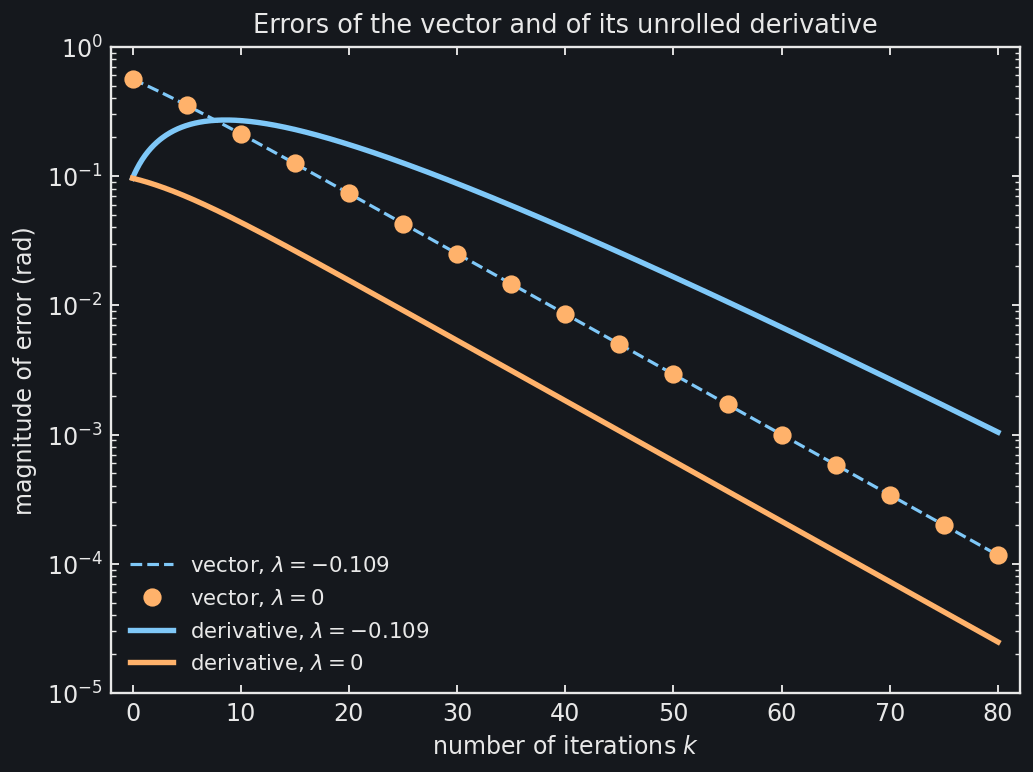

Read this plot one layer at a time. A computer finds the lowest eigenvector of a model $2\times2$ symmetric matrix by power iteration: multiply by a shifted matrix, normalize, repeat. The matrix depends on a dimensionless parameter $\theta$, and the whole loop is also differentiated with respect to $\theta$. The plot shows how far the vector and its derivative are from their exact values after $k$ steps.

**1. Slope: the convergence factor.** Start with the dashed line. On a logarithmic axis, a straight line means that each step multiplies the error by a fixed factor $\rho$. The line passes $10^{-2}$ near $k=39$ and $10^{-3}$ at $k=60$. One decade takes about 21 steps, so $\rho\approx10^{-1/21}\approx0.90$.

**2. Overlap: what the vector cannot tell you.** The orange dots lie on the dashed line. Both cases use the same matrix at the chosen $\theta$, but it changes differently with $\theta$. The legend gives the difference as $\lambda=d\ln\rho/d\theta$, the relative rate at which the convergence factor itself changes. For $\lambda=0$, the change in the matrix only couples the two eigenvectors and leaves the energies fixed to first order.

**3. Constant vertical distance: same rate.** Compare the solid orange curve with the dots beyond $k=20$. They run parallel. Equal distances on a logarithmic axis are equal ratios, so this derivative converges just as fast as its vector.

**4. Growing vertical distance: an extra factor.** Now compare the two blue curves. At $k=40$ the solid one is at about 0.039 and the dashed one at 0.0086, a ratio of roughly 4.5. Read the same ratio at $k=80$, subtract, and divide by the 40 steps between. You should recover, within reading accuracy, the size of $\lambda$ in the legend.

The reason is one line of calculus. The vector error contains $\rho^k$, and

$$\frac{d\rho^k}{d\theta}=k\lambda\rho^k .$$

Every step adds the same amount to the ratio of the two errors.

**5. The hump: growth against decay.** Both solid curves leave from one point, because the fixed start has the same initial derivative error in both cases. On the blue one, the growing factor first outruns the shrinking $\rho^k$, so the derivative gets worse while the vector improves. Here the initial error and the $k\lambda$ term have the same sign; with opposite signs, the error would first shrink.

**6. Horizontal distance: the price.** Follow the $10^{-3}$ level from the dashed line to the solid blue curve. The gap is the number of extra iterations that the derivative needs for the same error. Repeat at $10^{-2}$: the gap is only a few steps shorter. A factor that grows like $k$ costs only about $\ln k/|\ln\rho|$ steps, up to a constant. The derivative falls ever further behind in ratio, yet its delay grows slowly.